# Finite source and drain doping: the effective built-in potential

A source or drain of finite doping is depleted near the channel. The depletion layer takes up part of the potential step between contact and channel, and the remainder enters the short-channel formulas as an effective built-in potential. This page derives that remainder for an n-channel double-gate transistor and follows it into threshold roll-off and drain-induced barrier lowering (DIBL).

## Premises and conventions

The axis $x$ runs from the source junction at $x=0$ to the drain junction at $x=L$. The elementary charge is $q>0$, and $\psi$ is the electrostatic potential, so electrons are attracted to high $\psi$.

1. **Film.** The undoped channel has thickness $t_s$ and permittivity $\varepsilon_s$. The potential is taken as uniform across the thickness, $\psi=\psi(x)$.
2. **Gates.** Two identical gates face the channel, each through an insulator of capacitance $C_i$ per unit area. They end at the junctions, and no field leaves the source or drain through the film surfaces.
3. **Subthreshold.** Mobile charge in the channel is neglected.
4. **Contacts.** Source and drain have the same thickness and permittivity as the channel and a uniform, fully ionised donor density $N_{SD}$. Each consists of a layer without electrons next to the junction and a neutral equipotential region beyond it. Both regions are longer than their depletion layers.
5. **Junctions.** The junctions are abrupt and carry no sheet charge.

The zero of $\psi$ is the potential of an undoped film at flat band, in equilibrium with the grounded source. The neutral source then lies at the built-in potential $V_{bi}$, and the neutral drain at $V_{bi}+V_{DS}$ with $V_{DS}\ge 0$. The gate enters through $V_g=V_{GS}-V_{FB}$, where $V_{FB}$ is the flat-band voltage.

## Step 1: the channel equation

Apply Gauss's law to a slice of channel of length $dx$ and unit width. The displacement flux leaving through its two end faces is $-\varepsilon_s t_s\psi''\,dx$. The flux leaving towards the two gates is $2C_i(\psi-V_g)\,dx$. By premise 3 the slice holds no charge, so the sum vanishes:

$$\psi''=\frac{\psi-V_g}{\lambda^2},\qquad \lambda^2=\frac{\varepsilon_s t_s}{2C_i}.$$

Far from both junctions the bounded solution is $\psi=V_g$, which is the long-channel potential. The deviation $\varphi=\psi-V_g$ obeys $\varphi''=\varphi/\lambda^2$, with the general solution

$$\varphi(x)=A_s e^{-x/\lambda}+A_d e^{-(L-x)/\lambda}.$$

The amplitudes $A_s$ and $A_d$ follow from the junctions. The total steps available there, measured from the neutral contacts to the long-channel potential, are

$$a_s=V_{bi}-V_g,\qquad a_d=a_s+V_{DS}.$$

The derivation takes $a_s>0$, so that the channel is a barrier for electrons in the source.

## Step 2: the depletion layer in the source

Let the source be depleted over $-d_s<x<0$. The charge density there is $+qN_{SD}$, and by premise 2 Poisson's equation is one-dimensional:

$$\psi''=-\frac{qN_{SD}}{\varepsilon_s}.$$

At the edge of the neutral region the field vanishes and $\psi(-d_s)=V_{bi}$. Integrating once gives

$$\psi'(x)=-\frac{qN_{SD}}{\varepsilon_s}(x+d_s),$$

and integrating again up to the junction gives

$$\psi(0)=V_{bi}-\frac{qN_{SD}d_s^2}{2\varepsilon_s}.$$

The last term is the part of the step absorbed by the source.

## Step 3: matching at the junction

With equal permittivities and no sheet charge, both $\psi$ and $\psi'$ are continuous at $x=0$. Write $\eta=e^{-L/2\lambda}$. The channel solution supplies

$$\varphi(0)=A_s+\eta^2A_d,\qquad \varphi'(0)=-\frac{A_s-\eta^2A_d}{\lambda}.$$

Equating slopes fixes the depletion width,

$$d_s=\frac{\varepsilon_s}{qN_{SD}\lambda}\left(A_s-\eta^2A_d\right).$$

Inserting this width into the absorbed potential and equating the values of $\psi$ gives

$$A_s+\eta^2A_d+\frac{(A_s-\eta^2A_d)^2}{2V_N}=a_s,\qquad V_N=\frac{qN_{SD}\lambda^2}{\varepsilon_s}.$$

The drain condition follows by reflection, with the subscripts $s$ and $d$ exchanged.

The voltage $V_N$ measures the strength of the doping. Substituting $\lambda^2$ from Step 1 gives $V_N=qN_{SD}t_s/(2C_i)$: the donor charge of the film per unit area, divided by the capacitance of both gates. At fixed $t_s$ and $C_i$, the semiconductor permittivity therefore cancels from $V_N$.

## Step 4: the amplitude

The far junction enters the matching condition through terms of order $\eta^2$. To leading order these terms drop out, and each junction obeys the same equation:

$$A+\frac{\varepsilon_sA^2}{2qN_{SD}\lambda^2}=a,$$

with $(A,a)=(A_s,a_s)$ at the source and $(A_d,a_d)$ at the drain. This is the quadratic $A^2+2V_NA-2V_Na=0$. Its roots have the product $-2V_Na<0$, so one is positive and one negative. A depletion layer has $d>0$, which requires $A>0$ and selects

$$\boxed{A=\frac{qN_{SD}\lambda^2}{\varepsilon_s}\left[\sqrt{1+\frac{2\varepsilon_s a}{qN_{SD}\lambda^2}}-1\right]}$$

The corresponding depletion width is $d=\lambda A/V_N$.

To express the result as an effective built-in potential, write $A_s=V_{bi,\mathrm{eff}}-V_g$. Comparison with $a_s=V_{bi}-V_g$ gives

$$V_{bi,\mathrm{eff}}=V_{bi}-\frac{A_s^2}{2V_N}.$$

At the drain, $A_s$ is replaced by $A_d$ in the correction. Since the amplitudes depend on $a_s$ and $a_d$, the effective built-in potential depends on the gate voltage and, at the drain, also on $V_{DS}$.

Two limits check the formula:

- **Heavy doping, $V_N\gg a$.** Expanding the root gives $A= a-a^2/(2V_N)+\dots$, which tends to the full step $a$ as $V_N\to\infty$.
- **Light doping, $V_N\ll a$.** The quadratic term dominates the balance, and $A\simeq\sqrt{2V_Na}$. Most of the step then falls inside the contact.

## Step 5: the barrier in the channel

Setting $\varphi'=0$ gives $A_se^{-x/\lambda}=A_de^{-(L-x)/\lambda}$, hence

$$x_m=\frac L2+\frac\lambda2\ln\frac{A_s}{A_d}.$$

This point lies inside the channel if $\ln(A_d/A_s)<L/\lambda$. Since $\varphi''=\varphi/\lambda^2>0$, it is the minimum of the potential and thus the top of the electron barrier. The two exponentials are equal there, and their sum is

$$\varphi(x_m)=2\eta\sqrt{A_sA_d}.$$

At fixed gate voltage, this is the amount by which the two junctions raise the potential minimum and lower the barrier.

## Step 6: roll-off

Define threshold by a fixed value $\psi_T$ of the potential minimum. The threshold value of $V_g$ then satisfies

$$V_g+2\eta\sqrt{A_sA_d}=\psi_T.$$

For a long channel this gives $V_g=\psi_T$. To first order in $\eta$, the amplitudes may be evaluated at that gate voltage, where $a_s=V_{bi}-\psi_T$. The threshold is lowered by

$$\Delta V_T=2\eta\sqrt{A_sA_d}.$$

Contacts of infinite doping give $2\eta\sqrt{a_sa_d}$. The balance in Step 4 shows that $A<a$ for any finite $V_N$, so finite doping weakens the roll-off at given $a_s$, $V_{DS}$, $\lambda$ and $L$.

## Step 7: DIBL

Let $D$ be the threshold voltage at zero drain bias minus that at $V_{DS}$. At zero drain bias $A_d=A_s$, so

$$D=2\eta\left(\sqrt{A_sA_d}-A_s\right).$$

Here $A<a$ alone does not settle the comparison, because $D$ is a difference. Its slope does. Differentiating the balance gives $dA/da=1/(1+A/V_N)$, and therefore

$$\frac{dD}{dV_{DS}}=\eta\sqrt{\frac{A_s}{A_d}}\;\frac{1}{1+A_d/V_N}.$$

For infinite doping the slope is $\eta\sqrt{a_s/a_d}$. Let $r$ be the ratio of the finite-doping slope to this one. With $a/A=1+A/(2V_N)$,

$$r^2=\frac{1+A_d/(2V_N)}{\left[1+A_s/(2V_N)\right]\left[1+A_d/V_N\right]^2}<1,$$

because the numerator is smaller than $1+A_d/V_N$ and the remaining factors in the denominator exceed 1. The slope is thus reduced at every drain bias. Since $D=0$ at $V_{DS}=0$ in both cases, integration shows that finite doping also reduces $D$ for every $V_{DS}>0$.

## Numerical illustration: an InGaAs model film

Take a model InGaAs transistor with $N_{SD}=$ 3 × 10¹⁹ cm$^{-3}$. All other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| relative permittivity of the film | 14 |
| film thickness $t_s$ | 8 nm |
| relative permittivity of each insulator | 9 |
| thickness of each insulator | 4 nm |
| channel length $L$ | 40 nm |
| source step $a_s$ at long-channel threshold | 0.6 V |
| drain bias $V_{DS}$ | 0.5 V |

The capacitance $C_i$ is the insulator permittivity divided by the insulator thickness. Step 1 gives $\lambda=$ 4.99 nm, and Step 3 gives $V_N=$ 0.965 V. The decay factor is $\eta=$ 0.0182.

The drain step is $a_d=$ 1.10 V. The boxed formula and the expressions of Steps 6 and 7 then give:

| Quantity | Infinite doping | Finite doping |
|---|---|---|
| source amplitude (V) | 0.6 | 0.480 |
| drain amplitude (V) | 1.10 | 0.783 |
| roll-off $\Delta V_T$ at $V_{DS}$ (mV) | 29.5 | 22.3 |
| DIBL shift $D$ (mV) | 7.71 | 4.82 |

The source depletion layer is 2.48 nm wide and lowers the effective built-in potential at the source by 0.120 V. The drain layer is 4.05 nm wide. In this model, finite doping reduces the roll-off by 25 percent and the DIBL shift by 37 percent.

The threshold lowering, given as the roll-off $\Delta V_T$ and as its drain-induced part $D$, is plotted against the donor density $N_{SD}$ at $V_{DS}=$ 0.5 V, with $a_s=$ 0.6 V, $L=$ 40 nm and the other parameters of the film held fixed. Both curves rise with doping and approach their infinite-doping values from below.

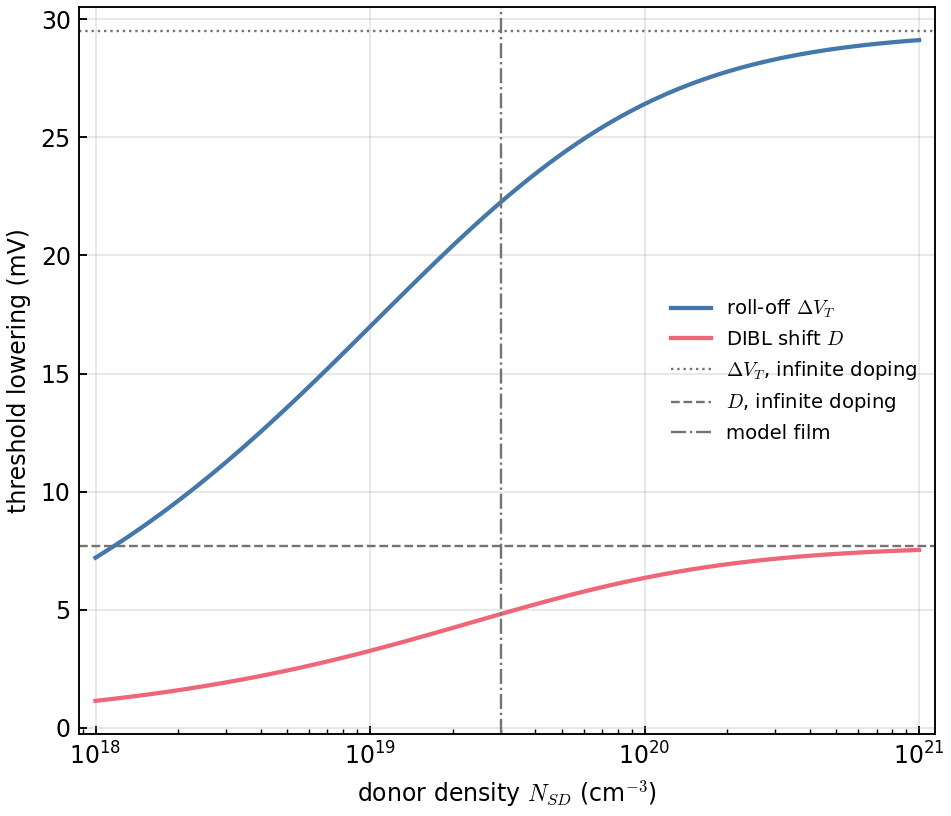

Two approximations can be checked with the same parameters. Solving the coupled conditions of Step 3, with the $\eta^2$ terms kept, changes the barrier lowering at fixed gate voltage by a relative amount of 1 × 10⁻⁴. Solving the threshold condition of Step 6 with the amplitudes of Step 4 evaluated at the shifted gate voltage gives a roll-off of 22.8 mV, compared with the first-order value of 22.3 mV.